# Choosing an electrode for a 20 nm ferroelectric film

Suppose the interior of the film must keep at least 90 % of its bulk polarization $P_0$. Which electrodes will do? The figure comes from a continuum model with rough values for a material like PbTiO₃. The film is insulating, single-domain and short-circuited, with $P$ perpendicular to its faces. Both faces are held at $0.8P_0$ as a test. The length $\lambda$ measures how imperfectly each electrode screens charge.

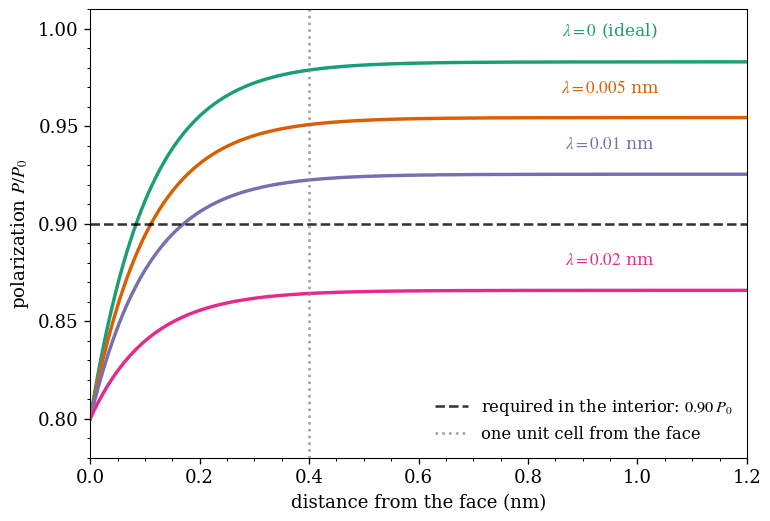

**Step 1: the steep rise.** Without free charge, Gauss's law keeps $D=\epsilon_bE+P$ constant through the film, where $\epsilon_b$ is the permittivity without the soft polarization. Where $P$ is low, $E$ must be high, and this field pushes $P$ back up. Follow any curve to the dotted line: recovery is nearly complete there, whatever the electrode. Since that is only one unit cell, trust the rapid healing, not the detailed shape within the cell.

**Step 2: the plateau.** Recovery ends below $P_0$ because the voltages around the shorted circuit must sum to zero:

$$E_pL+V_{\text{faces}}+\frac{2\lambda D}{\epsilon_0}=0.$$

Here $L$ is the thickness, $E_p$ the plateau field and $V_{\text{faces}}$ the extra voltage across the two weakened face layers. The last two terms are positive, so $E_p$ is negative: it opposes $P$ throughout the interior.

The teal curve isolates the faces' share, since its electrodes drop no voltage. Its final distance below 1.00 is a loss that no better electrode can remove.

**Step 3: the limit on $\lambda$.** Compare the plateau spacings. Equal steps in $\lambda$ give nearly equal drops, and the doubled step from purple to magenta gives about twice the drop. Interpolation is therefore safe. The dashed line lies about four tenths of the way down from the purple plateau to the magenta one, so

$$\lambda_{\max}\approx0.01+0.4\times0.01=0.014\ \text{nm}.$$

**Step 4: a margin for the lattice.** Real surfaces weaken in whole cells. If the entire outermost cell is held at $0.8P_0$, a linear layer-by-layer estimate lowers the plateaus by roughly another 0.03. Check that against each curve's clearance above the dashed line. Purple has essentially nothing left; orange still passes. Of the real electrodes drawn, choose $\lambda=0.005$ nm.

**If only $\lambda=0.02$ nm is available,** change the thickness. The electrode term contributes to $E_p$ in proportion to $\lambda/L$, so a 40 nm film with this electrode suffers the same electrode effect as the purple curve. The faces' contribution is also diluted by the greater thickness. The plateau must then lie somewhat above the purple one, and the requirement is met, provided the thicker film stays insulating and single-domain.